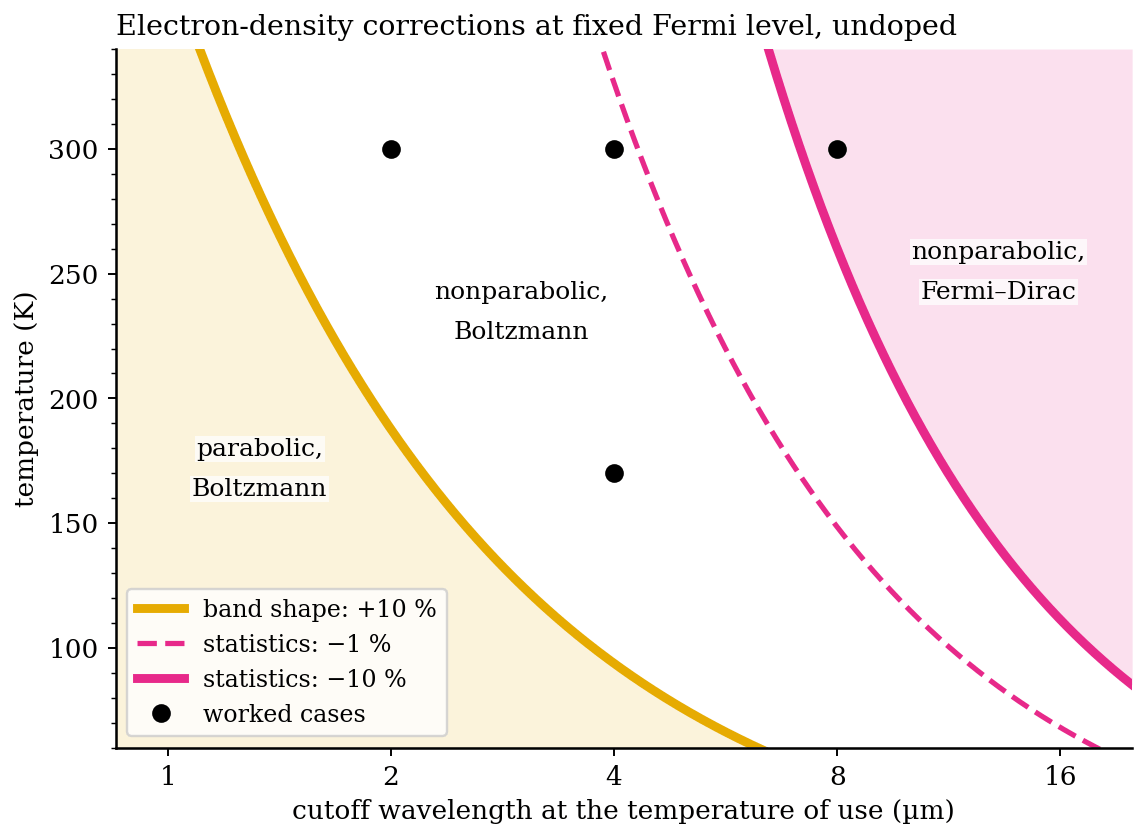

The map for undoped narrow-gap absorbers has just come out. Each line marks where a shortcut in counting conduction electrons goes wrong by a stated amount, with the Fermi level held in place. Yellow is for treating the band as parabolic: the true band holds more electrons. Magenta is for using Boltzmann's exponential instead of Fermi–Dirac occupation: the true count is lower.

I laid a ruler across at 300 K. The thick yellow line is crossed near 1.25 µm, the thick magenta one near 7.1 µm. So the band-shape error reaches 10 % at a cutoff almost six times shorter than the statistics error does. Then I slid the ruler down to 100 K and compared the distance between the same two lines. It has shrunk. On a logarithmic wavelength axis, that means the ratio of the two cutoffs has changed.

Why should it? If both errors depended only on the gap divided by the thermal energy, $E_g/k_BT$, the lines would keep their spacing. The gap is $E_g = hc/\lambda$, with $\lambda$ the cutoff at the temperature of use, so each line would follow $\lambda T = \text{const}$: double the cutoff, halve the temperature.

**Yellow first.** Electrons sit roughly $k_BT$ above the band edge, and the band departs from a parabola on the scale of $E_g$. To first order the excess is $15k_BT/4E_g$. Setting this to 10 % gives $E_g = 37.5\,k_BT$. For a 2 µm cutoff, $E_g = 0.62$ eV, hence

$$T = \frac{0.62}{37.5\times 8.617\times10^{-5}} \approx 192\ \text{K}.$$

The yellow line above the 2 µm tick passes within a few kelvin of that, and above 4 µm it has dropped to half its height in kelvin. Yellow obeys the halving rule.

**So magenta must be the one that leans.** My suspect is the electron mass. In this two-band model, with parameters typical of mercury cadmium telluride, the mass is proportional to the gap, while the heavy-hole mass stays fixed. A longer cutoff means lighter electrons and fewer conduction states within thermal reach. Without doping, electrons and holes must still balance, so the Fermi level moves closer to the conduction band and each available state is fuller. Fuller states are exactly what Boltzmann's exponential handles badly.

In symbols, the Boltzmann occupation at the conduction edge, $\zeta$, goes as

$$\zeta \propto \left(\frac{m_h}{m}\right)^{3/4} e^{-E_g/2k_BT} \propto \lambda^{3/4}\,e^{-E_g/2k_BT},$$

where $m$ and $m_h$ are the electron and heavy-hole masses, and I have dropped the slowly varying band-shape factor. To keep $\zeta$ fixed when the cutoff doubles, $E_g/k_BT$ has to rise by $\tfrac32\ln 2 = 1.04$.

Quick test on the thick magenta line. At 8 µm I read 260 K. The gap there is 0.155 eV, so $E_g/k_BT = 6.9$. At 16 µm the gap is 0.0775 eV, and there are two predictions:

- Halving rule, no mass effect: 130 K.
- With the mass effect, $E_g/k_BT = 7.94$: $0.0775/(7.94\times 8.617\times10^{-5}) \approx 113$ K.

Go up from the 16 µm tick to the thick line, using the 10 K minor ticks. The answer is not close: the mass wins. What remains is about as small as my reading error, and the factor I dropped pushes in the right direction.

**Now the sizes at the black dots.** Take the one at 4 µm and 300 K, just left of the dashed line. The Fermi level lies 3.9 $k_BT$ below the conduction edge. The leading statistics error is $\zeta/2^{3/2}$, or $e^{-3.9}/2.83 \approx 0.7$ %, which is why the dot falls on that side of the dashes. The band-shape excess at the same dot is 33 %, nearly fifty times larger. At 2 µm and 300 K the Fermi level is 10.3 $k_BT$ down. The statistics error is then about a thousandth of a percent, against 16 % for band shape.

For scale, moving from the 2 µm dot to the 4 µm dot at 300 K multiplies the squared carrier density by $1.6\times10^5$ through the gap exponential alone. The change in band-shape correction alters that ratio by only 15 %, less than the falling mass, which cuts it to about a third.

Two notes for use. Near 1 µm the gap is comparable to the spin–orbit splitting that the model takes as very large, so the top of the yellow line is rough. And doping shifts the Fermi level, so it would move the magenta lines; donors would drag them towards shorter cutoffs. Yellow would stay put, since in the Boltzmann count the Fermi level cancels out of the band-shape correction.

Working rule for undoped material: in the white region, fix the band shape first. Left of the dashes, Fermi–Dirac buys less than one percent. In the pink, both corrections are needed.